# Real contact area of a viscoelastic pad under a step of pressure

Dear colleague,

When a nominal pressure $p$ is applied suddenly to a rough viscoelastic pad and then held, the real contact area grows in proportion to $J^*$, the combined compliance of pad and wafer. With asperity tips of radius $R$ and exponential heights of decay length $s$,

$$\frac{A(t)}{A_0}=p\,\sqrt{\frac{\pi R}{s}}\;J^*(t),\qquad d(0^+)-d(t)=s\,\ln\frac{J^*(t)}{J^*(0^+)} .$$

Here $A_0$ is the nominal area, $d$ is the separation of wafer and pad, and $J^*$ is defined in section 2. I derive both formulas from stated premises and then apply them to a warm, wet pad passing under a copper wafer.

## 1. Premises and conventions

1. The pad carries $\eta$ asperities per unit nominal area. Each has a parabolic tip of radius $R$ and deforms as a half-space, independently of its neighbours. Contact radii are small compared with $R$.
2. Summit heights $z$, measured from a plane fixed in the pad, have the probability density $\phi(z)=s^{-1}e^{-z/s}$ for $z\ge 0$. The undeformed wafer surface is a smooth plane at height $d(t)\ge 0$. The mean summit height is the constant $s$, so a change of $d$ is also the change in distance between the mean planes. Compression of the pad body beneath the asperities is not counted in $d$.
3. The pad is isotropic and linearly viscoelastic, with constant Poisson ratio $\nu$ and tensile creep compliance $J(t)$. This function is the strain at time $t$ after a unit step of tensile stress. It is positive at $t=0^+$ and non-decreasing, with an integrable derivative for $t>0$. The wafer is isotropic and elastic, with modulus $E_w$ and Poisson ratio $\nu_w$.
4. Contact is quasi-static, without friction or adhesion, and the contact pressure is bounded. The asperities carry the whole nominal pressure; the slurry carries none.
5. The pad is relaxed and unloaded before $t=0$. For $t>0$ the nominal pressure is $p$.

An integral $\int_{0^-}^{t}f(t-t')\,dg(t')$ includes the jump of $g$ at $t'=0$.

## 2. Surface displacement under a changing pressure

Let a normal pressure $q(\mathbf r,t)$ act on the surface of the pad material. With constant $\nu$, the strain is

$$\varepsilon_{ij}(t)=\int_{0^-}^{t}J(t-t')\,d\big[(1+\nu)\sigma_{ij}(t')-\nu\,\sigma_{kk}(t')\,\delta_{ij}\big].$$

In an elastic half-space under prescribed pressure, the stress does not depend on Young's modulus. Use this elastic stress at every instant. It satisfies equilibrium and the surface condition. The bracket is then the elastic strain for unit modulus, which is compatible, and a superposition of compatible strains in time is compatible too. The elastic stress therefore solves the viscoelastic problem, and the displacement is the unit-modulus displacement passed through the same time integral.

Boussinesq's solution gives that displacement as $(1-\nu^2)/\pi$ times $\int q/|\mathbf r-\mathbf r'|\,d^2r'$. The wafer obeys the same formula with the constant compliance $(1-\nu_w^2)/E_w$. Both bodies feel the same pressure, so their inward displacements add up to

$$u(\mathbf r,t)=\frac1\pi\int\frac{Q(\mathbf r',t)}{|\mathbf r-\mathbf r'|}\,d^2r',\qquad Q(\mathbf r,t)=\int_{0^-}^{t}J^*(t-t')\,dq(\mathbf r,t'),$$

$$J^*(t)=(1-\nu^2)\,J(t)+\frac{1-\nu_w^2}{E_w}.$$

For a rigid wafer the last term vanishes, and $J^*$ is the plane-strain creep compliance of the pad. For an elastic pad, $J^*=1/E^*$, with $E^*$ the usual contact modulus. Because the wafer is elastic, its displacement depends on the present pressure alone. Frictionless sliding of a smooth plane wafer therefore leaves these equations unchanged in coordinates fixed to the pad.

## 3. One asperity

An asperity of height $z$ has the overlap $\delta(t)=z-d(t)$. Suppose for now that $d$ never increases; section 4 confirms this. Once contact begins, its radius $a(t)$ is then to be found as a non-decreasing function. Inside the contact circle the displacements must absorb the overlap:

$$u(r,t)=\delta(t)-\frac{r^2}{2R},\qquad r\le a(t).$$

A point outside the present circle has never been loaded, so $q$, and hence $Q$, vanishes there. This is where growth of the contact enters. It makes $Q$ the pressure of an ordinary elastic contact with unit contact modulus.

**The trial pressure.** Take

$$Q=\frac{2}{\pi R}\sqrt{a^2-r^2}.$$

To integrate it, use polar coordinates centred on the field point. The area element cancels the factor $1/|\mathbf r-\mathbf r'|$, which leaves line integrals along chords through that point. A chord at angle $\theta$ to the radius has half-length $c$, where $c^2=a^2-r^2\sin^2\theta$. Along it,

$$\int_{-c}^{c}\sqrt{c^2-x^2}\,dx=\frac{\pi c^2}{2}.$$

Summing over chords gives

$$u=\frac{2}{\pi^2R}\int_0^{\pi}\frac{\pi}{2}\left(a^2-r^2\sin^2\theta\right)d\theta=\frac{a^2}{R}-\frac{r^2}{2R}.$$

This is the required displacement if $a^2=R\delta$.

**No other radius is possible.** For another $a$, the missing constant displacement $w=\delta-a^2/R$ needs the additional term $w/(\pi\sqrt{a^2-r^2})$ in $Q$. The same chord method confirms this, since $\int_{-c}^{c}dx/\sqrt{c^2-x^2}=\pi$. The kernel $1/|\mathbf r-\mathbf r'|$ is positive definite, so the displacement inside the circle determines $Q$ uniquely. The additional term is unbounded at the edge. But integration by parts gives

$$Q(t)=J^*(0^+)\,q(t)+\int_0^t \dot J^*(t-t')\,q(t')\,dt',$$

which is bounded when $q$ is. Hence $w=0$ and $a^2=R\delta$.

**The surfaces do not overlap outside.** For $r>a$, only directions with $|\sin\theta|<a/r$ meet the circle. Extending the angular integral to all directions would reproduce $\delta-r^2/(2R)$, but the added directions have $a^2-r^2\sin^2\theta<0$. Therefore $u>\delta-r^2/(2R)$ outside, and the gap is positive.

**The contact pressure is not tensile.** Let $G^*(t)$ be the relaxation function defined by $\int_{0^-}^{t}G^*(t-t')\,dJ^*(t')=1$ for $t>0$, and assume $G^*\ge0$. Then

$$q(r,t)=\int_{0^-}^{t}G^*(t-t')\,dQ(r,t').$$

At fixed $r$, $Q$ starts from zero and never decreases because $a$ never decreases. Thus $q\ge0$.

Integrating $Q$ over the circle gives

$$\int_0^a\frac{2}{\pi R}\sqrt{a^2-r^2}\;2\pi r\,dr=\frac{4a^3}{3R}=\frac43\sqrt R\,\delta^{3/2}.$$

The force $F$ on the asperity and its contact area therefore obey

$$\int_{0^-}^{t}J^*(t-t')\,dF(t')=\frac43\sqrt R\,[\delta(t)]_+^{3/2},\qquad \pi a^2=\pi R\,[\delta(t)]_+,$$

where $[x]_+$ is $x$ for positive $x$ and zero otherwise. Both formulas also cover asperities that have not yet been touched. The load history enters on the left, while the right-hand sides contain the present separation alone.

## 4. The whole rough surface

The time integral is linear, so it can be applied after summing the forces. Per unit nominal area this sum is the nominal pressure. For a step it gives $p\,J^*(t)$, and so

$$p\,J^*(t)=\frac43\,\eta\sqrt R\int_d^\infty (z-d)^{3/2}\,\frac{e^{-z/s}}{s}\,dz .$$

With $z=d+v$, the height integral becomes

$$e^{-d/s}\int_0^\infty v^{3/2}\,\frac{e^{-v/s}}{s}\,dv=\Gamma\!\left(\tfrac52\right)s^{3/2}e^{-d/s}=\frac34\sqrt\pi\,s^{3/2}e^{-d/s}.$$

The load balance is therefore

$$p\,J^*(t)=\eta\sqrt{\pi R}\;s^{3/2}\,e^{-d(t)/s}. \tag{1}$$

The same substitution in the sum of contact areas gives

$$\frac{A(t)}{A_0}=\pi\eta R\int_d^\infty(z-d)\,\frac{e^{-z/s}}{s}\,dz=\pi\eta R s\,e^{-d(t)/s}. \tag{2}$$

Dividing (2) by (1) removes both the separation and the asperity density:

$$\boxed{\frac{A(t)}{A_0}=p\,\sqrt{\frac{\pi R}{s}}\;J^*(t)}$$

Equation (1) also gives $d(t)=s\ln\!\big[\eta\sqrt{\pi R}\,s^{3/2}/(p\,J^*(t))\big]$. Subtracting its value at $t$ from that at $0^+$ yields

$$\boxed{d(0^+)-d(t)=s\,\ln\frac{J^*(t)}{J^*(0^+)}}$$

Since $J^*$ never decreases, $d$ never increases. This closes the argument begun in section 3: the contacts grow, as supposed. The condition $d\ge0$ requires

$$p\,J^*(t)\le\eta\sqrt{\pi R}\,s^{3/2}.$$

Three consequences help in reading the result:

- The number of contacts per unit nominal area is $n=\eta e^{-d/s}=p\,J^*(t)/(\sqrt{\pi R}\,s^{3/2})$. It grows in proportion to $J^*$.
- The mean area per contact is $A/(A_0n)=\pi Rs$, which is constant. Existing contacts widen, while newly formed small ones hold the mean fixed.
- The mean pressure within the real contacts is $pA_0/A=\sqrt{s/(\pi R)}/J^*(t)$. It falls during creep and does not depend on $p$.

## 5. A wet pad under copper

Consider a model pad at 50 °C. A patch of it enters beneath a copper wafer, receives a nominal pressure of 14 kPa, and travels 200 mm under the wafer at 1 m/s. Its contact time at the exit is

$$t_c=\frac{\text{path}}{\text{speed}},$$

which equals 0.200 s. I assume that the patch has recovered fully before it enters and that $p$ is constant during the pass.

**Pad parameters.** All of the following are assumed values for the model pad in its warm, wet state:

| Assumed quantity | Value |
|---|---|
| tip radius $R$ | 50000&nbsp;nm |
| height decay length $s$ | 2000&nbsp;nm |
| asperity density $\eta$ | 100 per mm² |
| Poisson ratio $\nu$ | 0.4 |
| instantaneous tensile modulus $E_0$ | 200 MPa |
| long-time tensile modulus $E_\infty$ | 100 MPa |
| retardation time $\tau$ | 1 s |

The assumed creep law is that of a standard linear solid:

$$J(t)=\frac1{E_0}+\left(\frac1{E_\infty}-\frac1{E_0}\right)\left(1-e^{-t/\tau}\right).$$

**Copper compliance.** I treat the copper as a thick isotropic body and use room-temperature constants for the warm wafer. The compiled values listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The isotropic moduli are taken as the Voigt average, that is, the stiffness tensor averaged over all crystal orientations. This average preserves the two rotational invariants

$$C_{iijj}=3C_{11}+6C_{12}=9\kappa,\qquad C_{ijij}=3C_{11}+6C_{44}=3\kappa+10G.$$

They give the bulk modulus $\kappa=(C_{11}+2C_{12})/3$ and the shear modulus $G=(C_{11}-C_{12}+3C_{44})/5$. With $E_w=9\kappa G/(3\kappa+G)$ and $\nu_w=(3\kappa-2G)/(6\kappa+2G)$,

$$\frac{E_w}{1-\nu_w^2}=\frac{4G(3\kappa+G)}{3\kappa+4G},$$

which equals 162 GPa. Its reciprocal is 0.15 percent of $J^*(0^+)$, and I include it.

**Relaxation function.** Write $J_0^*=J^*(0^+)$ and $J_\infty^*=J^*(\infty)$. For this creep law,

$$G^*(t)=\frac1{J_\infty^*}+\left(\frac1{J_0^*}-\frac1{J_\infty^*}\right)\exp\!\left(-\frac{J_\infty^*\,t}{J_0^*\,\tau}\right).$$

To check it, put $b=(J_\infty^*-J_0^*)/J_\infty^*$ and $k=J_\infty^*/(J_0^*\tau)$. The jump of $J^*$ at the start contributes $1-b+b\,e^{-kt}$ to the defining integral, and the later creep contributes $b(1-e^{-kt})$. Their sum is 1. Since $J_0^*<J_\infty^*$, $G^*$ is positive, as section 3 requires.

**Result.** The compliance rises from 4.21 GPa⁻¹ at entry to 4.97 GPa⁻¹ at exit. The boxed formulas then give:

| Quantity | Entry | Exit |
|---|---|---|
| real area fraction $A/A_0$ | 5.22 × 10⁻⁴ | 6.16 × 10⁻⁴ |
| contacts per mm² | 1.66 | 1.96 |
| mean pressure in real contacts | 26.8 MPa | 22.7 MPa |

During the pass the mean planes approach by 333 nm. At exit the separation is $d=$ 3.93 $s$, which is positive, so the exponential part of the height distribution is the part in use.

The short contact time matters because creep is unfinished at exit. Using the long-time compliance $J_\infty^*$ in place of $J^*(t_c)$ would overstate the real area by a factor of 1.69. For this model pad, the compliance to use is therefore the one at the time the patch has spent under load.

How much of the possible growth in real contact area does the patch complete before it leaves the wafer? The curve shows $A(t)/A_0$ for the model pad with $p$ held at 14 kPa and $\tau=$ 1 s, continued past the exit as if the patch stayed under load. At $t_c$ the area has made only 18 percent of its rise from the entry value to the long-time limit.

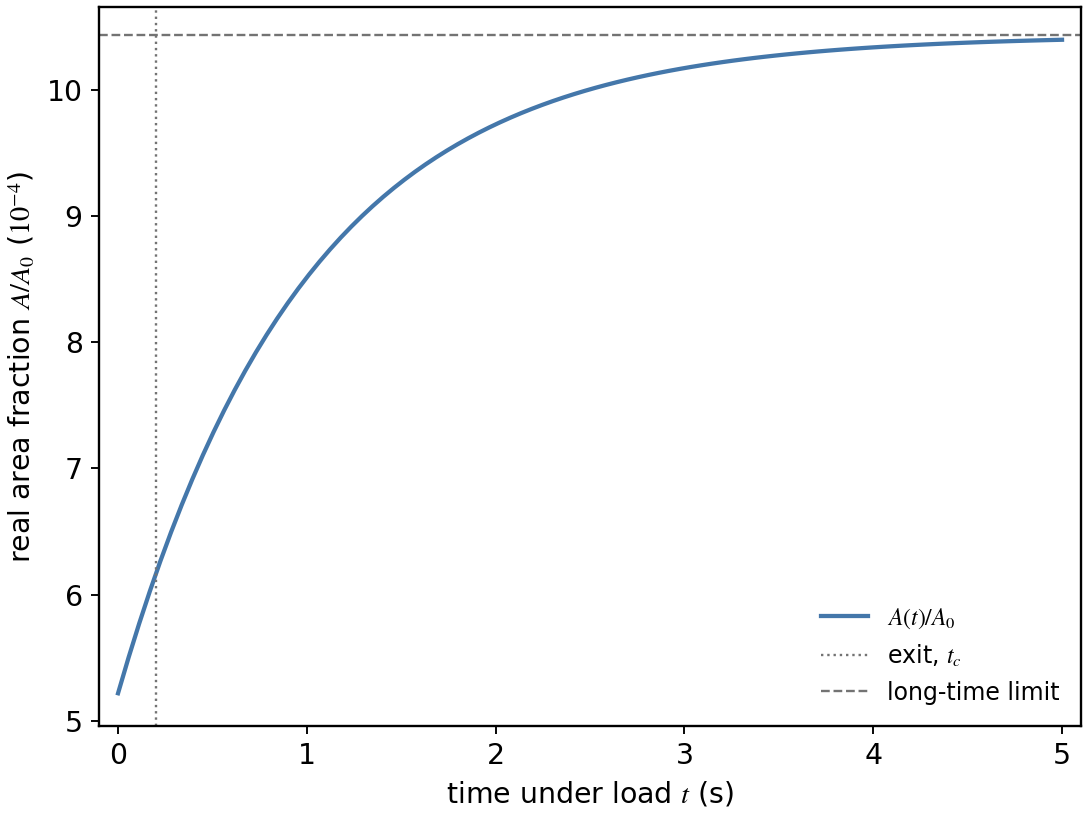

